\section*{Critical drying distance between two hydrophobic disks in water}

\subsection*{Problem}

I consider two parallel, coaxial disks of radius $R$ whose inner faces are a distance $D$ apart. They stand for two pads on a wafer, coated with a PTFE-like fluorocarbon film and immersed in rinse water. The water is a reservoir at temperature $T=300$~K and pressure $P=100$~kPa. I describe the liquid and the coating by three assumed parameters:
\begin{itemize}
\item the liquid--vapour tension, $\gamma=0.07$~N/m;
\item the contact angle, measured through the liquid, $\theta=110^\circ$;
\item the pressure of the vapour at the temperature and chemical potential of the reservoir, $P_{\mathrm{vap}}=3$~kPa.
\end{itemize}
All numerical results belong to this model.

My premises are as follows. The disks are rigid and smooth, and their outer faces and side walls stay wet. Interfaces are sharp, with tensions that depend neither on curvature nor on $D$. The model contains no line tension, no direct interaction between the disks, no gravity and no dissolved gas. The gap is filled either with liquid or with vapour. In the second case the liquid--vapour interface is pinned to the two rims, and in parts (a) to (c) I take it to be a cylinder of radius $R$.

\begin{enumerate}
\item[(a)] Derive the distance $D_c$ below which the vapour-filled gap is the stable state.
\item[(b)] Find the limits of $D_c$ for small and large disks, and evaluate $D_c$ for $R=20$~nm, $1\ \mu$m and $100\ \mu$m.
\item[(c)] For $R=20$~nm and $D=4$~nm, find the change of grand potential on drying and the force between the disks.
\item[(d)] In the small-disk limit, find how far the critical distance moves when the interface is free to curve between the rims.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Balance of grand potentials.}
The gap exchanges molecules and heat with the reservoir, so I compare the two states at equal temperature, chemical potential and total fluid volume $V$. The stable state is the one with the lower grand potential $\Omega$. A bulk phase contributes minus its pressure times its volume, and an interface contributes its tension times its area.

Let $\gamma_{sl}$ and $\gamma_{sv}$ be the solid--liquid and solid--vapour tensions, and let $\Omega_0$ collect the surfaces that are wet in both states. With liquid in the gap,
\begin{equation}
\Omega_l=-PV+2\pi R^2\gamma_{sl}+\Omega_0 ,
\label{eq:wet}
\end{equation}
which does not depend on $D$. With vapour in the gap, a volume $\pi R^2D$ changes phase, both inner faces become dry, and a liquid--vapour wall of area $2\pi RD$ appears:
\begin{equation}
\Omega_v=-P\,(V-\pi R^2D)-P_{\mathrm{vap}}\,\pi R^2D+2\pi R^2\gamma_{sv}+2\pi RD\,\gamma+\Omega_0 .
\end{equation}
I subtract, write $\Delta P=P-P_{\mathrm{vap}}$, and eliminate the solid tensions with Young's equation for a smooth surface, $\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta$:
\begin{equation}
\Delta\Omega=\Omega_v-\Omega_l=\pi R^2D\,\Delta P+2\pi R^2\gamma\cos\theta+2\pi RD\,\gamma .
\label{eq:balance}
\end{equation}
The first term is the work of pushing the liquid out against the pressure difference, the second is the change at the two faces, and the third is the cost of the wall.

For $\Delta P>0$ the first and third terms are positive and proportional to $D$. If $\theta\le 90^\circ$ the second term is not negative, and the liquid is stable at every $D>0$. If $\theta>90^\circ$, $\Delta\Omega$ starts from a negative value at $D=0$ and rises linearly through a single zero. The vapour is therefore stable for
\begin{equation}
D<D_c=\frac{-2\gamma\cos\theta}{\Delta P+2\gamma/R}.
\label{eq:Dc}
\end{equation}
The numerator is in N/m and the denominator in N/m$^2$, so $D_c$ is a length. From here on $\theta>90^\circ$, and $-\cos\theta=|\cos\theta|$.

\paragraph{(b) Limits and values.}
The two terms in the denominator of Eq.~\eqref{eq:Dc} are equal at the radius $R_*=2\gamma/\Delta P$. With $\Delta P=97$~kPa,
\begin{equation}
R_*=\frac{2\times 0.07\ \mathrm{N/m}}{97\ \mathrm{kPa}}=1.44\ \mu\mathrm{m}.
\end{equation}
In terms of this radius,
\begin{equation}
D_c=|\cos\theta|\,\frac{R\,R_*}{R+R_*},
\qquad |\cos\theta|=0.342.
\label{eq:scaled}
\end{equation}
For $R\ll R_*$ the wall sets the cost of drying, and
\begin{equation}
D_c\simeq R\,|\cos\theta| ,
\label{eq:small}
\end{equation}
which contains neither $\gamma$ nor $\Delta P$. For $R\gg R_*$ the pressure work sets the cost, and $D_c$ tends to a value independent of the radius,
\begin{equation}
D_\infty=\frac{2\gamma|\cos\theta|}{\Delta P}=0.342\times 1.44\ \mu\mathrm{m}=0.494\ \mu\mathrm{m}.
\end{equation}
The reciprocal of Eq.~\eqref{eq:scaled} joins the two limits:
\begin{equation}
\frac{1}{D_c}=\frac{1}{R|\cos\theta|}+\frac{1}{D_\infty}.
\label{eq:recip}
\end{equation}
Hence $D_c$ lies below both limiting expressions and increases monotonically with $R$.

For the smallest disks, Eq.~\eqref{eq:Dc} gives
\begin{equation}
D_c=\frac{2\times 0.07\ \mathrm{N/m}\times 0.342}{0.097\ \mathrm{MPa}+7\ \mathrm{MPa}}=6.75\ \mathrm{nm}.
\end{equation}
I treat the other two radii in the same way:
\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ & $2\gamma/R$ (kPa) & $D_c$ (nm) & $D_c/(R|\cos\theta|)$ & $D_c/D_\infty$\\
\hline
20 nm & 7000.0 & 6.75 & 0.986 & 0.014\\
1 $\mu$m & 140.0 & 202 & 0.591 & 0.409\\
100 $\mu$m & 1.4 & 487 & 0.014 & 0.986\\
\hline
\end{tabular}
\end{center}
By Eq.~\eqref{eq:recip} the last two columns add up to one. They equal the shares of the wall and of the pressure work in the cost of drying. The smallest and the largest disks are each within 2 percent of their limit, while for the middle radius each share exceeds one third.

The critical distance first rises along $R|\cos\theta|$ and then levels off at $D_\infty$, passing half of that value at $R_*=1.44\ \mu$m, where the two limits cross. I plot $D_c$ against $R$ on logarithmic axes for $\gamma=0.07$~N/m, $\theta=110^\circ$ and $\Delta P=97$~kPa, and mark the three radii of the table. The vapour-filled gap is the stable state below the curve.

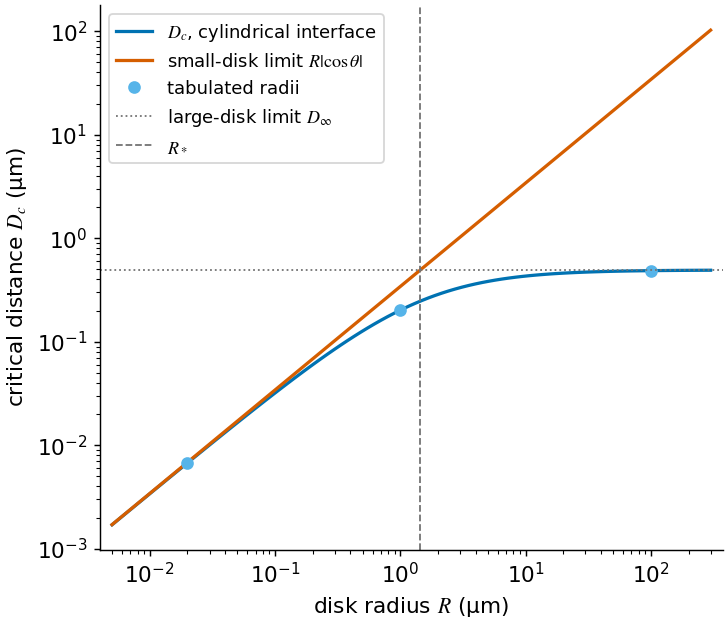

\paragraph{(c) Grand potential and force.}
The gap $D=4$~nm is below $D_c=6.75$~nm, so the vapour is stable. The three terms of Eq.~\eqref{eq:balance}, in their order there, are
\begin{equation}
\Delta\Omega=3.04\ \mathrm{eV}-376\ \mathrm{eV}+220\ \mathrm{eV}=-153\ \mathrm{eV}.
\end{equation}
With $k_B$ the Boltzmann constant, the dry state lies $5915\,k_BT$ below the wet one.

I define the force as $F=-\partial\Omega/\partial D$ in the stable state, so that a negative value means attraction. For $D>D_c$ it vanishes by Eq.~\eqref{eq:wet}. For $D<D_c$, Eq.~\eqref{eq:balance} gives a force independent of $D$:
\begin{equation}
F=-\left(\pi R^2\Delta P+2\pi R\gamma\right)
=-\left(0.122\ \mathrm{nN}+8.80\ \mathrm{nN}\right)=-8.92\ \mathrm{nN}.
\end{equation}
The work done by this force as the gap closes from $D_c$ to zero is
\begin{equation}
|F|\,D_c=2\pi R^2\gamma|\cos\theta|=376\ \mathrm{eV},
\end{equation}
which equals the grand potential released by drying the two faces.

\paragraph{(d) Curved interface.}
The cylinder is one of the shapes pinned to the rims, so minimising over these shapes cannot raise $\Omega_v$. The condition $D<D_c$ thus remains sufficient for drying. To find the shift in the small-disk limit I set $\Delta P=0$, which leaves
\begin{equation}
\Delta\Omega=\gamma A-2\pi R^2\gamma|\cos\theta|,
\qquad
A=2\pi\int_{-D/2}^{D/2} r\sqrt{1+r'^2}\;dz .
\end{equation}
Here $r(z)$ is the radius of the axially symmetric interface at height $z$ above the midplane, and $r'=dr/dz$. The integrand does not contain $z$ explicitly, so the Euler--Lagrange equation has the first integral $r/\sqrt{1+r'^2}=a$, with $a$ a constant. Its solution symmetric about the midplane is the catenoid $r=a\cosh(z/a)$. With $x=D/(2a)$, pinning requires $R=a\cosh x$, and I obtain
\begin{equation}
D=\frac{2Rx}{\cosh x},
\qquad
A=\pi a^2\,(2x+\sinh 2x)=2\pi R^2\left(\frac{x}{\cosh^2x}+\tanh x\right).
\end{equation}
The derivatives of $D$ and $A$ with respect to $x$ both have the sign of $1-x\tanh x$. I take the branch $x\tanh x<1$, which approaches the cylinder as $D\to0$ and on which both quantities increase with $x$. On this branch $\Delta\Omega=0$ has a single root:
\begin{equation}
\frac{x}{\cosh^2x}+\tanh x=|\cos\theta|,
\qquad x=0.174.
\end{equation}
At this root the neck radius is $a=0.985\,R$, and the critical distance is
\begin{equation}
D_c^{\mathrm{cat}}=0.3437\,R ,
\end{equation}
against $0.3420\,R$ from Eq.~\eqref{eq:small}. For the assumed contact angle, letting the interface curve raises the small-disk drying distance by 0.50 percent.